# Centre temperature of a square shaped-beam shot with finite electron range

## 1. Premises and conventions

**Geometry.** The solid fills $z\ge 0$; the surface is $z=0$. The shot is a square of side $a$ centred on the origin, with edges along $x$ and $y$. Electrons deposit heat down to a depth $R$, the range.

**Premises.**

1. Thermal conductivity $k$, density $\rho$ and specific heat $c$ are constants. The diffusivity is $\kappa=k/(\rho c)$.
2. From $t=0$ on, the power per volume is a constant $g$ inside the box
$$B=\{-a/2<x<a/2,\; -a/2<y<a/2,\; 0<z<R\}$$
and zero outside it.
3. No heat crosses the surface: $\partial T/\partial z=0$ at $z=0$.
4. $T$ is the rise above the uniform starting temperature, so $T=0$ at $t=0$. It is bounded over every finite time interval.

Energy balance with Fourier's law gives
$$\frac{\partial T}{\partial t}=\kappa\nabla^2T+\frac{g}{\rho c}\,\chi_B ,\tag{1}$$
where $\chi_B$ is 1 in the box and 0 outside.

**Claim.** At the surface centre, $x=y=z=0$,
$$T(t)=\frac{g}{\rho c}\int_0^t \operatorname{erf}^2\!\left(\frac{a}{4\sqrt{\kappa s}}\right)\operatorname{erf}\!\left(\frac{R}{2\sqrt{\kappa s}}\right)ds .\tag{2}$$

The convention is $\operatorname{erf}(x)=\frac{2}{\sqrt\pi}\int_0^x e^{-p^2}dp$ and $\operatorname{erfc}=1-\operatorname{erf}$.

## 2. Removing the surface by reflection

Extend the problem to all $z$ by mirroring the source in the plane $z=0$. The heated region becomes
$$B'=\{-a/2<x<a/2,\; -a/2<y<a/2,\; -R<z<R\},$$
with the same $g$.

- The extended source is even in $z$, and so is the heat equation. The bounded solution is unique, hence it is even too.
- An even function with a continuous $z$-derivative has zero $z$-derivative at $z=0$. Premise 3 is met.
- For $z>0$ the source is the original one.

So the full-space solution, restricted to $z\ge0$, solves the half-space problem. The mirror source has the same power density; the total power is doubled, and half of it belongs to each half-space.

## 3. The one-dimensional kernel

Take
$$K(x,s)=\frac{1}{\sqrt{4\pi\kappa s}}\,e^{-x^2/(4\kappa s)},\qquad s>0 .$$

Differentiate:
$$\frac{\partial K}{\partial s}=\left(\frac{x^2}{4\kappa s^2}-\frac{1}{2s}\right)K,\qquad
\frac{\partial^2K}{\partial x^2}=\left(\frac{x^2}{4\kappa^2s^2}-\frac{1}{2\kappa s}\right)K .$$

Hence $\partial K/\partial s=\kappa\,\partial^2K/\partial x^2$. The Gaussian integral gives $\int_{-\infty}^{\infty}K\,dx=1$ for every $s$, and the width shrinks to zero as $s\to0$. $K$ therefore spreads a unit amount of heat released at $x=0$, $s=0$.

An interval $-\ell<x'<\ell$ that starts at unit temperature evolves into
$$A_\ell(x,s)=\int_{-\ell}^{\ell}K(x-x',s)\,dx'
=\frac12\left[\operatorname{erf}\frac{\ell-x}{\sqrt{4\kappa s}}+\operatorname{erf}\frac{\ell+x}{\sqrt{4\kappa s}}\right].\tag{3}$$

The second form follows with $p=(x'-x)/\sqrt{4\kappa s}$. Three properties are needed:

- $A_\ell$ obeys the one-dimensional heat equation, being a superposition of kernels.
- As $s\to0$, $A_\ell\to1$ inside the interval and $A_\ell\to0$ outside it.
- At the middle, $A_\ell(0,s)=\operatorname{erf}\!\big(\ell/\sqrt{4\kappa s}\big)$.

## 4. Response to a heat pulse in the box

Let the extended box start at unit temperature, everything else at zero, with no further heating. Try the product
$$u(x,y,z,s)=A_{a/2}(x,s)\,A_{a/2}(y,s)\,A_R(z,s).\tag{4}$$

The product rule gives
$$\frac{\partial u}{\partial s}=\kappa\left(\frac{\partial^2}{\partial x^2}+\frac{\partial^2}{\partial y^2}+\frac{\partial^2}{\partial z^2}\right)u ,$$
because each time derivative acts on one factor and equals $\kappa$ times the second derivative of that factor. As $s\to0$, $u\to1$ inside $B'$ and $u\to0$ outside. So $u$ is the required response.

**Heat content.** Integrating (3) over all $x$ gives $2\ell$. The integral of $u$ over the half-space $z>0$ is therefore $a\cdot a\cdot R$ at every $s$: the pulse loses no heat through the surface.

## 5. From pulse to steady beam

A constant source is a succession of pulses. During $dt'$ the beam alone would raise the box by $(g/\rho c)\,dt'$. At time $t$ this pulse has age $s=t-t'$. Summing,
$$T(x,y,z,t)=\frac{g}{\rho c}\int_0^t u(x,y,z,s)\,ds .\tag{5}$$

**Verification.** Away from the faces of $B'$,
$$\frac{\partial T}{\partial t}=\frac{g}{\rho c}\,u(t),\qquad
\kappa\nabla^2T=\frac{g}{\rho c}\int_0^t\frac{\partial u}{\partial s}\,ds=\frac{g}{\rho c}\,\big[u(t)-u(0^+)\big].$$

Subtract:
$$\frac{\partial T}{\partial t}-\kappa\nabla^2T=\frac{g}{\rho c}\,u(0^+),$$
which is $g/(\rho c)$ inside $B'$ and zero outside. This is (1) for the extended source.

**Faces.** The gradient must not jump there, or the faces would carry extra sheet sources. From (3),
$$\frac{\partial A_\ell}{\partial x}=K(x+\ell,s)-K(x-\ell,s),\qquad
\left|\frac{\partial A_\ell}{\partial x}\right|\le\frac{1}{\sqrt{4\pi\kappa s}} .$$

The bound is integrable down to $s=0$, and the other factors of $u$ lie between 0 and 1. The integral for $\nabla T$ thus converges uniformly in position, and $\nabla T$ is continuous. No sheet sources arise.

**Boundedness.** $0\le u\le1$ gives $0\le T\le gt/(\rho c)$, as premise 4 demands.

## 6. The surface centre

Set $x=y=z=0$ in (4). The half-widths are $a/2$, $a/2$ and $R$:
$$u(0,0,0,s)=\operatorname{erf}^2\!\left(\frac{a/2}{2\sqrt{\kappa s}}\right)\operatorname{erf}\!\left(\frac{R}{2\sqrt{\kappa s}}\right)
=\operatorname{erf}^2\!\left(\frac{a}{4\sqrt{\kappa s}}\right)\operatorname{erf}\!\left(\frac{R}{2\sqrt{\kappa s}}\right).$$

Insert this in (5). The result is (2). $\blacksquare$

The 4 and the 2 differ because $a$ is a full width, while $R$ is a half-width of the mirrored box.

**The centre is the hottest point.** For $x>0$, $K(x+\ell,s)<K(x-\ell,s)$, so $A_\ell$ falls with distance from its middle. Each factor of $u$ peaks at zero, at every age $s$. Hence $T$ peaks at the surface centre at every $t>0$.

**Corner of the shot.** At $x=y=a/2$, $z=0$, (3) gives $A_{a/2}=\frac12\operatorname{erf}\!\big(a/(2\sqrt{\kappa s})\big)$. Therefore
$$T_{\text{corner}}(t;a)=\tfrac14\,T(t;2a).\tag{6}$$
Four equal squares meeting at a corner form one square of side $2a$, and each contributes a quarter of its centre temperature.

## 7. Form suited to evaluation

Substitute
$$v=\frac{a}{4\sqrt{\kappa s}},\qquad s=\frac{a^2}{16\kappa v^2},\qquad ds=-\frac{a^2}{8\kappa v^3}\,dv .$$

With $\beta=2R/a$, the last argument in (2) becomes $R/(2\sqrt{\kappa s})=\beta v$. The limits $s=0$ and $s=t$ become $v=\infty$ and $v=v_t$. Since $\rho c\,\kappa=k$,
$$T(t)=\frac{g a^2}{8k}\int_{v_t}^{\infty}\frac{\operatorname{erf}^2(v)\,\operatorname{erf}(\beta v)}{v^3}\,dv,\qquad v_t=\frac{a}{4\sqrt{\kappa t}} .\tag{7}$$

**Start of the shot.** As $s\to0$ all error functions in (2) tend to 1. Thus $T/(gt/\rho c)\to1$ as $t\to0$: the centre first heats as if no heat flowed.

**Course of the shot.** The integrand of (2) is positive and falls with $s$. $T$ rises throughout the shot, at a falling rate.

## 8. Steady limit in closed form

### Time integral first

By symmetry, the centre response is also twice the heat kernel integrated over the real box $B$. With $r$ the distance from the origin,
$$u(0,0,0,s)=\int_B\frac{2\,e^{-r^2/(4\kappa s)}}{(4\pi\kappa s)^{3/2}}\,dV .$$

Differentiating the right side of the next line with respect to $t$ confirms
$$\int_0^t\frac{2\,e^{-r^2/(4\kappa s)}}{(4\pi\kappa s)^{3/2}}\,ds=\frac{1}{2\pi\kappa r}\operatorname{erfc}\frac{r}{\sqrt{4\kappa t}},$$
both sides vanishing as $t\to0$ for $r>0$. All integrands are positive, so the order of integration may be exchanged:
$$T(t)=\frac{g}{2\pi k}\int_B\frac1r\operatorname{erfc}\frac{r}{\sqrt{4\kappa t}}\,dV .\tag{8}$$

As $t\to\infty$, erfc rises to 1, and monotone convergence gives
$$T_\infty=\frac{g}{2\pi k}\int_B\frac{dV}{r}=\frac{2g}{\pi k}\,I,\qquad I=\int_0^b\!\!\int_0^b\!\!\int_0^R\frac{dz\,dy\,dx}{r},\quad b=\frac a2 .\tag{9}$$
The factor 4 counts the quadrants of the square.

### Reduction to faces

The field $\mathbf r/r$ has divergence $2/r$. Apply the divergence theorem to the quarter box. A small sphere cut out around the origin contributes a flux of order its area, which vanishes with its radius. On the three faces through the origin, $\mathbf r$ lies in the face and the flux is zero. On the other three, the normal component of $\mathbf r$ is the distance of the face. Define
$$H(X;Y,Z)=\int_0^Y\!\!\int_0^Z\frac{dz\,dy}{\sqrt{X^2+y^2+z^2}} .$$
Then
$$I=\tfrac12\big[\,2b\,H(b;b,R)+R\,H(R;b,b)\,\big].\tag{10}$$

### The face integral

The $z$-integral gives $\operatorname{asinh}\!\big(Z/\sqrt{X^2+y^2}\big)$. Integrate by parts in $y$:
$$H=Y\operatorname{asinh}\frac{Z}{\sqrt{X^2+Y^2}}+\int_0^Y\frac{Z\,y^2\,dy}{(X^2+y^2)\sqrt{X^2+y^2+Z^2}} .$$

Write $y^2=(X^2+y^2)-X^2$. The first part integrates to $Z\operatorname{asinh}\!\big(Y/\sqrt{X^2+Z^2}\big)$. For the second, use
$$\frac{d}{dy}\,X\arctan\frac{Zy}{X\sqrt{X^2+y^2+Z^2}}=\frac{X^2Z}{(X^2+y^2)\sqrt{X^2+y^2+Z^2}} .$$

Hence
$$H=Y\operatorname{asinh}\frac{Z}{\sqrt{X^2+Y^2}}+Z\operatorname{asinh}\frac{Y}{\sqrt{X^2+Z^2}}-X\arctan\frac{YZ}{X\sqrt{X^2+Y^2+Z^2}} .\tag{11}$$

### Result

Insert (11) in (10) and put $R=\beta b$. All terms carry $b^2$, so $I=b^2\,i(\beta)$ with
$$\begin{aligned}
i(\beta)={}&\operatorname{asinh}\frac{\beta}{\sqrt2}+2\beta\operatorname{asinh}\frac{1}{\sqrt{1+\beta^2}}\\
&-\arctan\frac{\beta}{\sqrt{2+\beta^2}}-\frac{\beta^2}{2}\arctan\frac{1}{\beta\sqrt{2+\beta^2}} .
\end{aligned}$$
With $b^2=a^2/4$, (9) becomes
$$T_\infty=\frac{g a^2}{2\pi k}\,i\!\left(\frac{2R}{a}\right).\tag{12}$$

## 9. How far a finite shot is from the steady limit

For $x\ge0$, $\operatorname{erf}(x)\le 2x/\sqrt\pi$, because the integrand $e^{-p^2}$ does not exceed 1. Apply this to the part of (2) beyond $t$:
$$T_\infty-T(t)\le\frac{g}{\rho c}\int_t^\infty\frac{8}{\pi^{3/2}}\cdot\frac{a^2}{16\kappa s}\cdot\frac{R}{2\sqrt{\kappa s}}\,ds
=\frac{g a^2R}{2\rho c\,(\pi\kappa)^{3/2}\sqrt t} .\tag{13}$$

As $t\to\infty$ all arguments in this range tend to zero, so the ratio of the two sides tends to 1. The late deficit depends on the total power $ga^2R$, not on the shape of the box.

## 10. What the finite range changes

Hold the absorbed power per area, $q=gR$, fixed and vary $R$. In (2) the range then enters through
$$\frac1R\operatorname{erf}\frac{R}{2\sqrt{\kappa s}}=\frac{1}{\sqrt{\pi\kappa s}}\int_0^1e^{-\lambda^2R^2/(4\kappa s)}\,d\lambda .$$

The right side falls as $R$ grows, for every $s$. At equal absorbed power, a longer range gives a cooler surface centre at every time.

For $R\to0$ the factor rises to $1/\sqrt{\pi\kappa s}$. Monotone convergence and the substitution of section 7 give the surface-source temperature
$$T_{\text{surf}}(t)=\frac{q a}{2\sqrt\pi\,k}\int_{v_t}^\infty\frac{\operatorname{erf}^2(v)}{v^2}\,dv .\tag{14}$$

Its steady limit follows from (12). For small $\beta$ the first and third terms of $i(\beta)$ cancel to first order, the fourth is of second order, and $i(\beta)/\beta\to2\operatorname{asinh}1$. Therefore
$$T_{\text{surf}}(\infty)=\frac{2\operatorname{asinh}(1)}{\pi}\,\frac{q a}{k} .$$

## 11. After the shot

Let the beam stop at $t=\tau$. Equation (1) is linear, so switching off equals adding a source $-g$ from $\tau$ on. For $t>\tau$,
$$T_{\text{off}}(t)=T(t)-T(t-\tau)=\frac{g}{\rho c}\int_{t-\tau}^{t}u(0,0,0,s)\,ds .\tag{15}$$
The window of integration has fixed length and moves to larger $s$, where $u$ is smaller. The centre cools from the moment the beam stops, and its peak is $T(\tau)$.

## 12. Numerical illustration: a shot on bulk silicon

**Given.** Side $a=$ 2 µm, beam energy $E=$ 50 keV, current density $j=$ 100 A/cm², shot time $\tau=$ 500 ns.

**Compiled value.** $k=$ 130 W/(m K) for silicon (Ioffe Institute, temperature not stated), taken as constant.

**Assumed model parameters.** Volumetric heat capacity $\rho c=$ 1.6 × 10⁶ J/(m³ K); range $R=$ 10 µm; fraction of the beam power turned into heat in the box $f=$ 0.8. The heat is spread uniformly over the column under the footprint, as in premise 2. The temperatures below are those of this model.

**Source.** With $e$ the elementary charge, the beam brings $jE/e$ per area, so
$$q=\frac{f j E}{e},\qquad g=\frac qR .$$
This gives $q=$ 4.00 × 10¹⁰ W/m² and $g=$ 4.00 × 10¹⁵ W/m³.

**Diffusion.** $\kappa=k/(\rho c)=$ 8.12 × 10⁻⁵ m²/s. The diffusion length $\sqrt{4\kappa\tau}$ is 12.7 µm. The parameters of (7) are $\beta=$ 10 and $v_\tau=$ 0.0784.

**Temperatures.**

| Quantity | Source | Rise (K) |
|---|---|---|
| Surface centre at the end of the shot | (7) | 49.7 |
| Corner of the shot at the same time | (6) | 36.3 |
| Steady limit at the centre | (12) | 65.9 |
| Upper bound on the remaining deficit | (13) | 17.3 |
| No heat flow, $g\tau/(\rho c)$ | section 7 | 1250 |
| Same absorbed power, surface source | (14) | 328 |
| Centre at time $2\tau$, beam off since $\tau$ | (15) | 4.40 |

**Reading.** The centre ends the shot at 0.753 of its steady limit and at 0.0397 of the rise without heat flow. Placing the same power at the surface would multiply the rise by 6.60.

The plot below shows the rise of the surface centre at the end of the shot against the shot time $\tau$, with $a=$ 2 µm, $R=$ 10 µm and $g=$ 4.00 × 10¹⁵ W/m³ held fixed. The centre first follows the line without heat flow, then bends away from it and slowly approaches the steady limit.

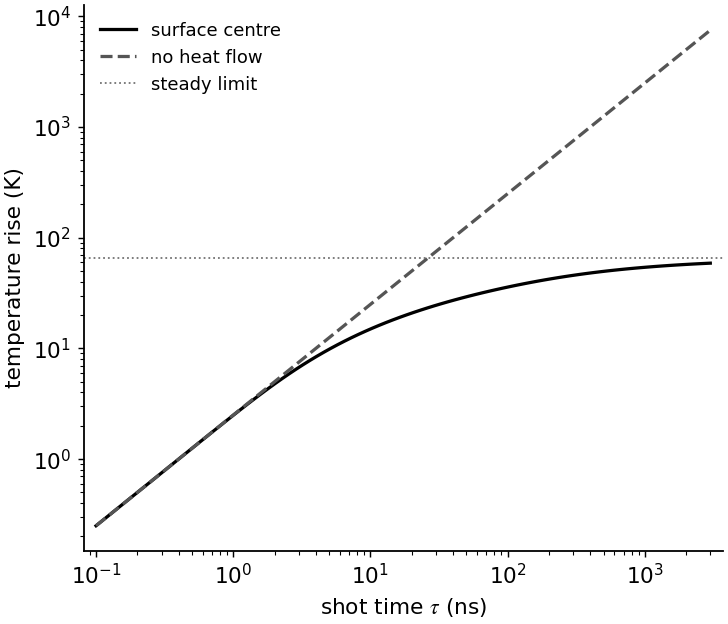

**Result:** in this model, the surface centre of the shot rises by **49.7 K**.